Dear colleague,

You asked how hard gapped graphene on hBN may be driven while its carriers are still described by a one-band Boltzmann equation. An electric field ℰ drives an electron across the gap Eg at the Dirac point with probability per passage

P_E = exp[ −π Eg² / (4 ħ v eℰ) ].   (1)

A magnetic field B drives it across a moiré minigap Δ, from one orbit to another at the same energy, with probability

P_B = exp[ −π Δ² / (4 ħ eB u w) ].   (2)

Here v is the Dirac velocity, and u and w are the velocity components normal and parallel to the moiré Bragg plane. One-band dynamics needs both exponents to be large. I derive the two formulas twice, first by following the wave vector and then by scattering waves in the conjugate coordinate.

Conventions: e > 0, the electron has charge −e, energies are counted from midgap, and the Fermi energy E_F lies in the conduction band.

THE COMMON MODEL

Near one valley take

H = ħv(kx σx + ky σy) + (Eg/2) σz,   ε = ±√[(ħvk)² + (Eg/2)²].

Let the electric force on the electron be eℰ along +x. Then ky is conserved. At ky = 0 a rotation of the Pauli matrices turns H into

h(q) = ħu q σz + (Δ/2) σx,   (3)

with q = kx, u = v and Δ = Eg. For ky ≠ 0 the part of H that does not depend on kx has eigenvalues ±√[(Eg/2)² + (ħv ky)²]. The gap to be crossed is then √(Eg² + 4ħ²v²ky²), so ky = 0 is the easiest passage.

The uniform force adds the potential energy −FX, with F = eℰ and position X = i d/dq. Absorbing the energy eigenvalue into the origin of X gives

h(q) φ = F X φ,   [X, q] = i.   (4)

The magnetic case needs a different gap. A static magnetic field conserves energy, and the valence band has no orbit at E_F. The moiré potential supplies a second orbit by coupling k to k − G, where G is a moiré reciprocal vector along x. Put kx = G/2 + q, and let q_y be the distance along the Bragg plane from the point where the uncoupled energy equals E_F. To first order the two uncoupled energies, less E_F, are

+ħu q + ħw q_y   and   −ħu q + ħw q_y.

With a constant coupling of size Δ/2, the condition that the energy is E_F reads h(q)φ + ħw q_y φ = 0. For B along −z the kinetic wave vectors obey [q, q_y] = i eB/ħ. Defining X = −ħq_y/(eB) gives [X, q] = i and again equation (4), now with F = ewB. This F is the Lorentz force normal to the Bragg plane.

Both problems are therefore one. Take u, F > 0 and scale:

τ = q √(ħu/F),   ξ = X √(F/(ħu)),   g = Δ / [2√(ħuF)].

Then

(τσz + gσx) φ = ξφ,   [ξ, τ] = i.   (5)

The local bands are ±√(τ² + g²). A state purely in component 1 has energy τ far from the crossing, so it belongs to the lower band at τ → −∞ and to the upper band at τ → +∞. Staying in component 1 means jumping the gap. The claim to be proved is P = exp(−πg²).

ROUTE ONE: FOLLOW THE WAVE VECTOR

Use τ as the variable, so that ξ = i d/dτ. In the electric case this is ordinary time evolution, because ħ dq/dt = F turns iħ dφ/dt = hφ into the same equation. In the magnetic case q plays the part of time. With φ = (a, b),

i a′ = τa + gb,
i b′ = ga − τb.

The first line gives b = (i a′ − τa)/g. Inserting this in the second yields

a″ + (τ² + g² + i) a = 0.   (6)

This is Weber's equation. The parabolic cylinder function D_ν(z) satisfies D″ + (ν + 1/2 − z²/4)D = 0, so a solution of (6) is

a = D_ν(z),   ν = −ig²/2,   z = √2 e^(−3πi/4) τ.

For |arg z| < 3π/4 and large |z|, D_ν(z) → z^ν e^(−z²/4).

Before the passage, τ < 0 and z = √2|τ| e^(iπ/4). The factor e^(−z²/4) = e^(−iτ²/2) has modulus 1, and |z^ν| = e^(πg²/8). Hence |a|² → e^(πg²/4). Since i a′ → τa to leading order, b → 0. The electron starts in component 1, as required.

After the passage, τ > 0 and arg z = −3π/4, at the edge of the range of the asymptotic form. The connection formula

D_ν(z) = e^(−iπν) D_ν(−z) + [√(2π)/Γ(−ν)] e^(−iπ(ν+1)/2) D_(−ν−1)(iz)   (7)

brings both arguments back inside the range: −z has phase π/4 and iz has phase −π/4. The second term falls off as 1/τ. The first has the modulus of the incoming amplitude times

|e^(−iπν)| = e^(−πg²/2).

Squaring the ratio of final to initial amplitude gives

P = e^(−πg²).   (8)

The other component checks this. The second term of (7) oscillates as e^(iτ²/2), for which b → −2τa/g stays finite. Its size is

|b|² → (4π/g²) e^(−πg²/4) / |Γ(ig²/2)|².

With |Γ(iy)|² = π/(y sinh πy), this equals 2 sinh(πg²/2) e^(−πg²/4). Division by the initial e^(πg²/4) gives 1 − e^(−πg²), and the two probabilities add to 1.

A second check uses weak coupling. First-order perturbation theory gives the probability of leaving component 1 as g² |∫ e^(iτ²) dτ|² = πg², taken over all τ. This is the leading term of 1 − P.

ROUTE TWO: SCATTER WAVES IN THE CONJUGATE COORDINATE

Now treat (5) as a stationary scattering problem along ξ, with τ = −i d/dξ. Written out, it is

(ξ − τ) φ1 = g φ2,
(ξ + τ) φ2 = g φ1.

Introduce rotated canonical variables and a new constant:

y = (ξ − τ)/√2,   s = (ξ + τ)/√2,   [y, s] = i,   μ = g²/2.

The equations become

y φ1 = √μ φ2,   s φ2 = √μ φ1.   (9)

Because the kinetic term is τσz, component 1 travels towards +ξ and component 2 towards −ξ, with equal speeds. Far out, component 1 has τ ≈ ξ and so lives at large |s|. Component 2 has τ ≈ −ξ and lives at large |y|.

Let the electron arrive in component 1 from ξ → −∞, in the lower band, with nothing arriving in component 2 from ξ → +∞. The second condition sets φ2(y) = 0 for y > 0.

In the y representation s = −i d/dy. Eliminating φ1 from (9) leaves a first-order equation:

−i y dφ2/dy = μ φ2,   hence   φ2(y) = |y|^(iμ) for y < 0.

Component 1 is needed in the s representation, which is reached by a Fourier transform. With t = −y,

φ2(s) = (2π)^(−1/2) ∫ t^(iμ) e^(ist) dt   (t from 0 to ∞)
      = (2π)^(−1/2) Γ(1 + iμ) (−is)^(−1−iμ).   (10)

The integral converges for s in the upper half-plane, and real s is approached from there. The second equation of (9) then gives

φ1(s) = i Γ(1 + iμ) (−is)^(−iμ) / √(2πμ).   (11)

The approach from above fixes the phase of −is: it is −π/2 for s > 0 and +π/2 for s < 0. Therefore

|φ1(s > 0)|² = |Γ(1 + iμ)|² e^(−πμ) / (2πμ),
|φ1(s < 0)|² = |Γ(1 + iμ)|² e^(+πμ) / (2πμ).

It remains to return to ξ. The kernel that carries a function of s to a function of ξ is proportional to

exp[ −i(ξ² − 2√2 sξ + s²)/2 ].

Its phase is stationary at s = √2 ξ. As |ξ| → ∞, φ1(s) varies slowly there, and the stationary-phase method gives |φ1(ξ)|² → √2 |φ1(s = √2 ξ)|². The factor √2 is the same at both ends and cancels. The transmitted fraction is

P = |φ1(s > 0)|² / |φ1(s < 0)|² = e^(−2πμ) = e^(−πg²),

which agrees with (8).

The flux balances as well. By |Γ(1 + iμ)|² = πμ/sinh πμ, the incoming minus the transmitted intensity is 1. That is the intensity |φ2|² of the wave sent back at y < 0. The returned wave stays in the lower band, and the transmitted wave has crossed to the upper one.

FROM PROBABILITY TO BOUNDS

Restoring units, πg² = πΔ²/(4ħuF). Setting F = eℰ, u = v and Δ = Eg gives (1). Setting F = ewB gives (2).

For the electric bound, P_E ≪ 1 requires ħv eℰ ≪ Eg², up to the factor π/4. Define the length a = ħv/E_F. Then the condition is

eℰa ≪ Eg²/E_F.   (12)

If you prefer another length for a, such as a lattice period, replace E_F in (12) by ħv/a.

For the magnetic bound, let k at the crossing make an angle θ with the normal of the Bragg plane. The dispersion gives the speed

v_F = v √[1 − (Eg/2E_F)²],   with u = v_F cos θ and w = v_F sin θ.

The cyclotron mass of the cone is E_F/v², so ħω_c = ħeBv²/E_F. Equation (2) becomes

P_B = exp{ −πΔ² / [2 ħω_c E_F (v_F/v)² sin 2θ] }.   (13)

Since (v_F/v)² sin 2θ cannot exceed 1, a sufficient condition for P_B ≪ 1 is

ħω_c ≪ Δ²/E_F.   (14)

This is stricter than ħω_c ≪ Δ by the factor Δ/E_F whenever the minigap is smaller than the Fermi energy.

An electric force along the normal can also drive the electron through the minigap. The probability is then exp[−πΔ²/(4ħu eℰ)], and this passage too must be improbable if the minibands are to be treated singly.

NUMBERS FOR A MODEL SAMPLE

All sample parameters here are assumed: v = 10⁶ m/s, Eg = 40 meV, Δ = 20 meV, E_F = 180 meV and θ = 20°. The results belong to this model.

Electric field, main gap. The exponent in (1) equals 1 at 1.91 × 10⁴ V/cm. At ℰ = 3000 V/cm the probability is P_E = 0.00172. In the form (12), eℰa = 1.10 meV against Eg²/E_F = 8.89 meV.

Electric field, minigap. The same field along the normal gives a jump probability of 0.182, which is larger. In this model the minigap sets the tighter limit on ℰ.

ℰ is varied in the plot of the two jump probabilities, with v = 10⁶ m/s, Eg = 40 meV, Δ = 20 meV, E_F = 180 meV and θ = 20° held fixed and the field along the normal for the minigap. The minigap curve lies above the main-gap curve throughout. It reaches the marked probability of 0.01 at 1110 V/cm, whereas the main gap reaches it only at 4150 V/cm.

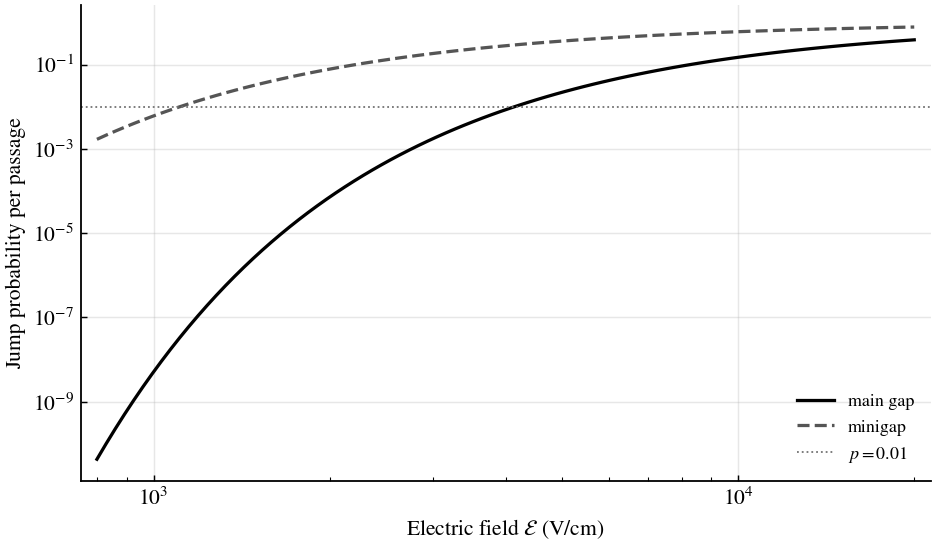

Magnetic field. The exponent in (2) equals 1 at 1.50 T. At B = 1 T the cyclotron energy is ħω_c = 3.66 meV, less than a fifth of Δ. The naive comparison with Δ would suggest that the electron stays in its miniband. Yet P_B = 0.222, so more than a fifth of the passages jump. The relevant scale, Δ²/E_F = 2.22 meV, already lies below ħω_c.

To keep the jump probability at or below a chosen value p, divide the field at which the exponent equals 1 by ln(1/p). For p = 0.01 the limits are:

main gap, electric:   4150 V/cm
minigap, electric:    1110 V/cm
minigap, magnetic:    0.327 T

WHAT EACH ROUTE ASSUMES

Both routes share the model (3). Two states take part, their uncoupled energies are linear in q, and the coupling is constant. The fields are uniform and static, no collision interrupts the passage, and the electron starts and ends far from the crossing compared with its width. For the minigap, the other Bragg planes are left out.

Route one assumes an electron prepared in one band before the crossing and follows its amplitudes as q is swept. Its mathematical input is the asymptotic form and the connection formula of the parabolic cylinder functions. In the electric case the sweep is real time. In the magnetic case it is a representation of the state at fixed energy.

Route two assumes a stationary state of fixed energy with one incoming wave, and it identifies probability with transmitted flux. Its mathematical input is a Fourier integral, the choice of half-plane that follows from the missing second incoming wave, and stationary phase at large |ξ|.

Neither route assumes a small jump probability. Within the shared model, (1) and (2) hold for any g > 0. The requirement of a large exponent enters afterwards, when you ask that the electron remain in one band.